## Plasmon sum rule and cancellation of the long-range exchange hole

### Conventions and statement

Consider $N$ electrons of density $n$ in a uniform neutralising background at zero temperature. We use atomic units, in which $\hbar$, the electron mass and the coefficient of the repulsion $1/u$ at separation $u$ equal one. The spin densities are fixed at $n_\sigma=p_\sigma n$, with $p_{\uparrow,\downarrow}=(1\pm\zeta)/2$ and $0\le\zeta<1$. The Fermi wave numbers and the plasma frequency are

$$k_F=(3\pi^2n)^{1/3},\qquad k_{\uparrow,\downarrow}=k_F(1\pm\zeta)^{1/3},\qquad \omega_p=\sqrt{4\pi n}.$$

Along the adiabatic connection all Coulomb terms are multiplied by $\lambda$, with $0\le\lambda\le1$. The interaction then has the Fourier transform $\lambda v_k$, with $v_k=4\pi/k^2$, and the plasma frequency becomes $\omega_\lambda=\sqrt\lambda\,\omega_p$. We assume that the lowest state with the given spin populations is a uniform, isotropic fluid at each $\lambda$. The thermodynamic limit is taken before $k\to0$.

Let $\rho_{\mathbf k}=\sum_je^{-i\mathbf k\cdot\mathbf r_j}$, and let $g_\lambda$ be the spin-averaged pair distribution function. The hole $h_\lambda=n(g_\lambda-1)$ and the structure factor are related, for $k\ne0$, by

$$S_\lambda(k)=\frac{\langle|\rho_{\mathbf k}|^2\rangle}{N}=1+\int d^3u\,h_\lambda(u)\,e^{-i\mathbf k\cdot\mathbf u}.$$

A bar denotes the average $\int_0^1d\lambda$, and the exchange-correlation energy per electron is $\frac12\int d^3u\,\bar h(u)/u$. The values at $\lambda=0$ are the exchange parts $h_x$ and $S_x$, and the correlation parts are $\bar h_c=\bar h-h_x$ and $\bar S_c=\bar S-S_x$. We take $h_\lambda$ and $\bar h$ to be bounded and absolutely integrable.

We shall show that, as $k\to0$,

$$S_\lambda\simeq\frac{k^2}{2\omega_p\sqrt\lambda}\quad(\lambda>0),\qquad \bar S\simeq\frac{k^2}{\omega_p},\tag{1}$$

and that consequently $\bar h_c$ has a non-oscillating tail $A_c/u^4$ that cancels that of the exchange hole:

$$\bar S_c\simeq-\frac{3\phi k}{4k_F},\qquad A_c=\frac{3\phi}{4\pi^2k_F},\qquad \phi=\frac{(1+\zeta)^{2/3}+(1-\zeta)^{2/3}}{2}.\tag{2}$$

### The exchange hole and the amplitude of a tail

At $\lambda=0$ the state is a determinant $\Phi$ of two filled Fermi spheres. Its density matrix for spin $\sigma$ is $3n_\sigma j_1(k_\sigma u)/(k_\sigma u)$, with $j_1(x)=(\sin x-x\cos x)/x^2$. Using $n_\sigma=k_\sigma^3/6\pi^2$, we find

$$h_x=-n\sum_\sigma p_\sigma^2\left[\frac{3j_1(k_\sigma u)}{k_\sigma u}\right]^2=-\frac{3}{4\pi^2u^4}\sum_\sigma\frac{p_\sigma}{k_\sigma}\,(1+\cos2k_\sigma u)+O(u^{-5}).$$

Since $\sum_\sigma p_\sigma/k_\sigma=\phi/k_F$, the non-oscillating part is $A_x/u^4$ with $A_x=-3\phi/(4\pi^2k_F)$.

The structure factor of $\Phi$ is the fraction of electrons that a displacement by $\mathbf k$ carries out of their Fermi sphere. The overlap volume of two equal spheres gives $S_x=\sum_\sigma p_\sigma s(k/2k_\sigma)$, where $s(z)=(3z-z^3)/2$ for $z\le1$ and $s=1$ beyond. Hence

$$S_x=\frac{3\phi k}{4k_F}-\frac{k^3}{16k_F^3}\qquad(k\le2k_\downarrow).\tag{3}$$

To separate a non-oscillating tail from oscillations in any hole $h$, define the hole charge outside a smooth window of radius $R$, and from it an amplitude:

$$Q(R)=\int d^3u\,\bigl(1-e^{-u^2/R^2}\bigr)h(u),\qquad A=\lim_{R\to\infty}\frac{R\,Q(R)}{4\pi^{3/2}}.$$

Because $\int_0^\infty(1-e^{-x^2})x^{-2}dx=\sqrt\pi$, this limit returns the coefficient of a tail proportional to $u^{-4}$. A term $u^{-4}\cos qu$ with $q\neq0$ contributes zero by the Riemann–Lebesgue lemma, and terms that decay faster than $u^{-4}$ contribute zero by dominated convergence. The amplitude in (2) is meant in this sense.

Suppose that $S(k)/k\to a$ as $k\to0$. Then $S(0)=0$, so $h$ integrates to $-1$. Parseval's theorem for the Gaussian window, with $x=kR/2$, gives

$$Q(R)=-\frac4{\sqrt\pi}\int_0^\infty dx\,x^2e^{-x^2}\,S(2x/R).\tag{4}$$

The ratio $S/k$ is bounded, so the limit may be taken under the integral. Thus $RQ\to-4a/\sqrt\pi$, and

$$A=-\frac{a}{\pi^2}.\tag{5}$$

The slope in (3) reproduces $A_x$. It remains to find $\bar S$ at small $k$.

### First derivation: moments of the excitation spectrum

Let $\chi_\lambda(k,\omega)$ be the retarded response of the total density to a spin-independent potential energy. At zero temperature the fluctuation-dissipation theorem reads, for $\omega>0$,

$$S_\lambda(k,\omega)=\frac1N\sum_m|\langle m|\rho_{\mathbf k}|0\rangle|^2\,\delta(\omega-E_m+E_0)=-\frac{\operatorname{Im}\chi_\lambda(k,\omega)}{\pi n}.$$

The operator $\rho_{\mathbf k}$ conserves both spin populations, so the states $|m\rangle$ lie in the sector in which $|0\rangle$ is lowest. The spectrum is therefore a non-negative weight on positive frequencies. Its moments are $M_\nu=\int_0^\infty\omega^\nu S_\lambda(k,\omega)\,d\omega$, and $M_0=S_\lambda(k)$. Three other moments will enclose $M_0$.

**The f-sum rule.** The interaction commutes with $\rho_{\mathbf k}$, so the double commutator with the Hamiltonian $H$ comes from the kinetic energy:

$$M_1=\frac{\langle[\rho_{\mathbf k}^\dagger,[H,\rho_{\mathbf k}]]\rangle}{2N}=\frac{k^2}{2}.$$

**Perfect screening.** The Kramers–Kronig relation gives $\chi_\lambda(k,0)=-2nM_{-1}$. The static dielectric function is defined by $1/\varepsilon_\lambda=1+\lambda v_k\chi_\lambda(k,0)$. Since $\lambda nv_k=\omega_\lambda^2/k^2$,

$$M_{-1}=\frac{k^2}{2\omega_\lambda^2}\left(1-\frac1{\varepsilon_\lambda(k)}\right).$$

We assume perfect screening: $1/\varepsilon_\lambda(k)\to0$ as $k\to0$ for each $\lambda>0$.

**The third-moment sum rule.** With $B=[H,\rho_{\mathbf k}]$, the third moment is $\langle[B^\dagger,[H,B]]\rangle/2N$. For a uniform, isotropic Coulomb fluid with finite kinetic energy $t_\lambda$ per electron, this standard sum rule reads $M_3=k^2\Omega^2/2$, where

$$\Omega^2=\omega_\lambda^2+2t_\lambda k^2+\frac{k^4}{4}+\lambda\int d^3u\,h_\lambda(u)\,(1-\cos\mathbf k\cdot\mathbf u)\,\frac{3\cos^2\theta-1}{u^3}$$

and $\theta$ is the angle between $\mathbf k$ and $\mathbf u$. Because $1-\cos\mathbf k\cdot\mathbf u\le k^2u^2/2$, the last term is at most $\lambda k^2\int d^3u\,|h_\lambda|/u$ in magnitude. This integral is finite, so $\Omega^2=\omega_\lambda^2+O(k^2)$.

**The two bounds.** The Cauchy–Schwarz inequality gives $M_0^2\le M_1M_{-1}$, and Hölder's inequality gives $M_1^3\le M_0^2M_3$. Together,

$$\frac{k^2}{2\Omega}\le S_\lambda(k)\le\frac{k^2}{2\omega_\lambda}\sqrt{1-\frac1{\varepsilon_\lambda(k)}}.\tag{6}$$

After division by $k^2$, both bounds tend to $1/2\omega_\lambda$. This proves the first part of (1). The same moments give

$$\frac1{M_1}\int_0^\infty\frac{(\omega^2-\omega_\lambda^2)^2}{\omega}\,S_\lambda(k,\omega)\,d\omega=\Omega^2-\omega_\lambda^2-\frac{\omega_\lambda^2}{\varepsilon_\lambda}\;\longrightarrow\;0,$$

so the f-sum weight concentrates at the plasmon frequency $\omega_\lambda$.

**The coupling average.** The limit is not uniform in $\lambda$, since $S_x$ is linear in $k$. We therefore assume that $|1/\varepsilon_\lambda(k)|\le C$, with one constant $C$ for all $0<\lambda\le1$ and all $k$ below some fixed value. By (6), $S_\lambda/k^2$ then lies below $\sqrt{1+C}/(2\omega_p\sqrt\lambda)$, which is integrable in $\lambda$. Dominated convergence gives

$$\lim_{k\to0}\frac{\bar S}{k^2}=\int_0^1\frac{d\lambda}{2\omega_p\sqrt\lambda}=\frac1{\omega_p}.$$

Thus $\bar S$ has zero slope, and $\bar S_c$ has the slope of $-S_x$. By (5) the amplitude of $\bar h$ vanishes, so $A_c=-A_x$, which is (2).

### Second derivation: minimising the energy of a correlated wave function

In a periodic box, fill closed shells so that $\Phi$ can be chosen real, and take the trial state

$$\Psi=F\Phi,\qquad \ln F=-\frac1{4N}\sum_{\mathbf k\ne0}w_k\,|\rho_{\mathbf k}|^2,$$

with real parameters $w_k$. We adopt a Gaussian model of the density fluctuations. In the distribution $\Phi^2$, the $\rho_{\mathbf k}$, one from each pair $\pm\mathbf k$, are treated as independent complex Gaussian variables with zero mean and variance $NS_x(k)$.

**The structure factor.** Each pair has the weight $\exp(-|\rho_{\mathbf k}|^2/NS_x)$, which $F^2$ multiplies by $\exp(-w_k|\rho_{\mathbf k}|^2/N)$. The product is again Gaussian, and the structure factor $S$ of $\Psi$ obeys

$$\frac1S=\frac1{S_x}+w_k.$$

We may therefore vary $S(k)$ in place of $w_k$.

**The energy.** The determinant is an eigenfunction of the kinetic energy with eigenvalue $T_0$. As $F$ and $\Phi$ are real, integration by parts gives

$$\langle T\rangle=T_0+\frac12\Bigl\langle\sum_j|\nabla_j\ln F|^2\Bigr\rangle,$$

with the average taken over $\Psi^2$. The gradient is $\nabla_j\ln F=(i/2N)\sum_{\mathbf k}w_k\,\mathbf k\,e^{-i\mathbf k\cdot\mathbf r_j}\rho_{-\mathbf k}$, so

$$\sum_j|\nabla_j\ln F|^2=\frac1{4N^2}\sum_{\mathbf k,\mathbf k'}w_kw_{k'}\,\mathbf k\cdot\mathbf k'\,\rho_{\mathbf k-\mathbf k'}\,\rho_{-\mathbf k}\,\rho_{\mathbf k'}.$$

Terms with $\mathbf k\ne\mathbf k'$ are products of three zero-mean Gaussian variables and average to zero. In the others $\rho_0=N$, so $\langle T\rangle-T_0=\frac18\sum_{\mathbf k}k^2w_k^2S$. The interaction energy, with the background included, is $\frac\lambda2\sum_{\mathbf k\ne0}nv_k(S-1)$. The total is

$$E=T_0+\sum_{\mathbf k\ne0}\left[\frac{k^2}{8}\left(\frac1S-\frac1{S_x}\right)^2S+\frac{\lambda\omega_p^2}{2k^2}\,(S-1)\right].$$

**The minimum.** Each term is convex in $S>0$, with second derivative $k^2/4S^3$. Its first derivative vanishes when

$$\frac{k^2}{8}\left(\frac1{S_x^2}-\frac1{S^2}\right)+\frac{\lambda\omega_p^2}{2k^2}=0,$$

so the minimum lies at

$$S_\lambda=\frac{S_x}{\sqrt{1+\lambda y}},\qquad y=\frac{4\omega_p^2S_x^2}{k^4}.\tag{7}$$

By (3), $y$ diverges as $k^{-2}$. For fixed $\lambda>0$ the factor $S_x$ cancels, and $S_\lambda\simeq k^2/2\omega_\lambda$. The energy terms $k^2/8S$ and $\omega_\lambda^2S/2k^2$ then each tend to $\omega_\lambda/4$, and their sum is the zero-point energy of one plasmon.

**The coupling average.** Equation (7) can be integrated at any $k$:

$$\bar S=\frac{2S_x}{1+\sqrt{1+y}}=\frac{k^2}{\omega_p}\sqrt{1+\frac1y}-\frac{k^4}{2\omega_p^2S_x}.\tag{8}$$

Inserting (3) and expanding,

$$\bar S=\frac{k^2}{\omega_p}-\frac{2k_F}{3\phi\,\omega_p^2}\,k^3+O(k^4).$$

This completes (1). Subtraction of (3) leaves $\bar S_c\simeq-3\phi k/4k_F$, and (5), applied to $\bar S$ and $S_x$, gives $A_c=3\phi/(4\pi^2k_F)$, which is (2).

### What each route assumes

Both routes assume a uniform, isotropic fluid with fixed spin populations, the interaction $\lambda/u$ in three dimensions, and bounded, absolutely integrable holes. Both use the exchange slope (3) and the relation (5). Since oscillating terms drop out of $A$, the result places no condition on them.

The first route assumes no form for the wave function. It needs a lowest eigenstate, so that the sum rules hold and the spectrum is non-negative. Its physical premise is perfect screening, and the coupling average needs the bound $C$. The upper bound in (6) then suffices for the cancellation (2), because it excludes a linear term in $\bar S$.

The coefficient in (1) needs the third moment as well, and with it a finite kinetic energy. To see this, put one fifth of the f-sum weight at $\omega_\lambda/2$ and four fifths at $2\omega_\lambda$. This spectrum has $M_1=k^2/2$ and $M_{-1}=k^2/2\omega_\lambda^2$, yet its $M_0$ is four fifths of $k^2/2\omega_\lambda$.

The second route uses no response function and no screening premise, and it needs no exchange of limit and integral. It assumes a spin-independent pair factor $F$ and Gaussian density fluctuations. Equations (7) and (8) at finite $k$, including the $k^3$ term, are results of that model. Their leading terms are independent of $S_x$, and hence of $\zeta$, whenever $k^2/S_x\to0$.

### A spin-polarised model semiconductor

Take one isotropic parabolic conduction band with an assumed effective mass $m^*$ of 0.2 electron masses and an assumed relative permittivity $\kappa$ = 10. The donors form the uniform background. The formulas carry over with the length unit $\kappa a_0m_e/m^*$ = 2.65 nm and the energy unit $E_hm^*/(m_e\kappa^2)$ = 54.4 meV, where $a_0$ is the Bohr radius and $E_h$ the hartree.

Let the density be 10¹⁸ cm⁻³ and hold the polarisation at $\zeta$ = 0.5. The model then has $1/k_F$ = 3.23 nm, $\hbar\omega_p$ = 26.3 meV and $\phi$ = 0.970. The tail amplitudes are $A_c=-A_x$ = 0.238 nm, and the majority spin supplies 67.5 percent of $A_x$.

The cancellation (2) comes from the linear terms of $S_x$ and $\bar S_c$, and the figure shows it on logarithmic axes for this density and $\zeta$ = 0.5, with $\bar S$ taken from the Gaussian model (8). As $k$ decreases, $-\bar S_c$ merges with $S_x$ on a line of slope one. Their difference $\bar S$ falls with slope two and approaches the plasmon limit $k^2/\omega_p$ of (1), so it has no linear term to produce a non-oscillating $u^{-4}$ tail.

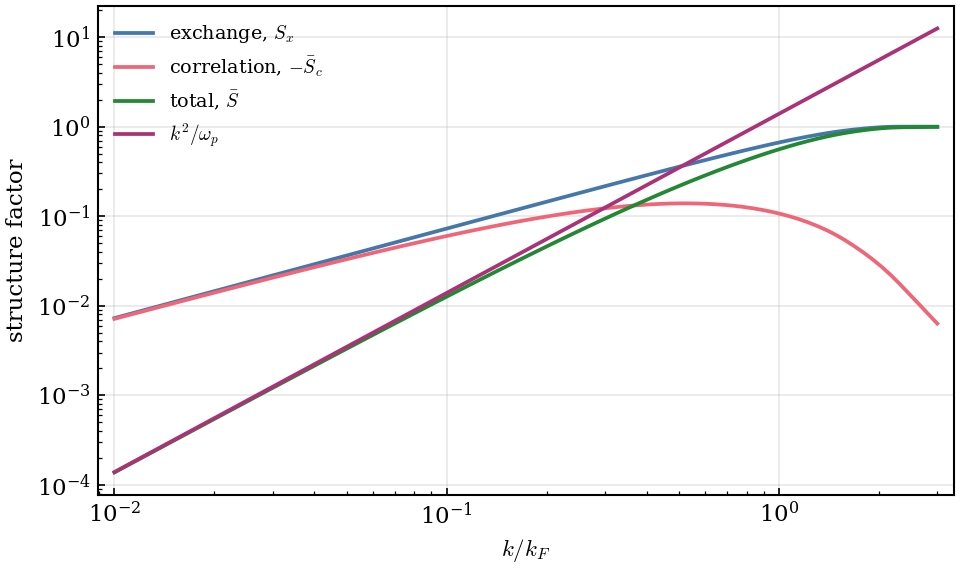

Inserting (1) in (4) gives $\bar Q\simeq-6/(\omega_pR^2)$ for the whole hole, whereas its exchange and correlation parts each fall as $1/R$. The table lists the dimensionless charges obtained from (4) with $S_x$ and with the Gaussian model (8).

| $k_FR$ | $R$ (nm) | $Q_x$ | $\bar Q_c$ | $\bar Q$ | $-6/(\omega_pR^2)$ |
|---|---|---|---|---|---|
| 10 | 32.3 | −0.163 | 0.100 | −0.0629 | −0.0833 |
| 30 | 97.0 | −0.0547 | 0.0463 | −0.00842 | −0.00926 |
| 100 | 323 | −0.0164 | 0.0156 | −8.10 × 10⁻⁴ | −8.33 × 10⁻⁴ |
| 300 | 970 | −0.00547 | 0.00538 | −9.17 × 10⁻⁵ | −9.26 × 10⁻⁵ |

The fraction of $Q_x$ that correlation cancels rises from 61.4 percent in the first row to 98.3 percent in the last.

The cancellation constrains the hole of a hybrid functional. A hole made of a fraction $b$ of $h_x$, plus terms that decay faster than $u^{-4}$, has the amplitude $-3b\phi/(4\pi^2k_F)$ and so violates (1) for any $b\ne0$. Multiplying that fraction by a range-separation factor $\operatorname{erfc}(\mu u)$ with $\mu>0$ restores $A=0$.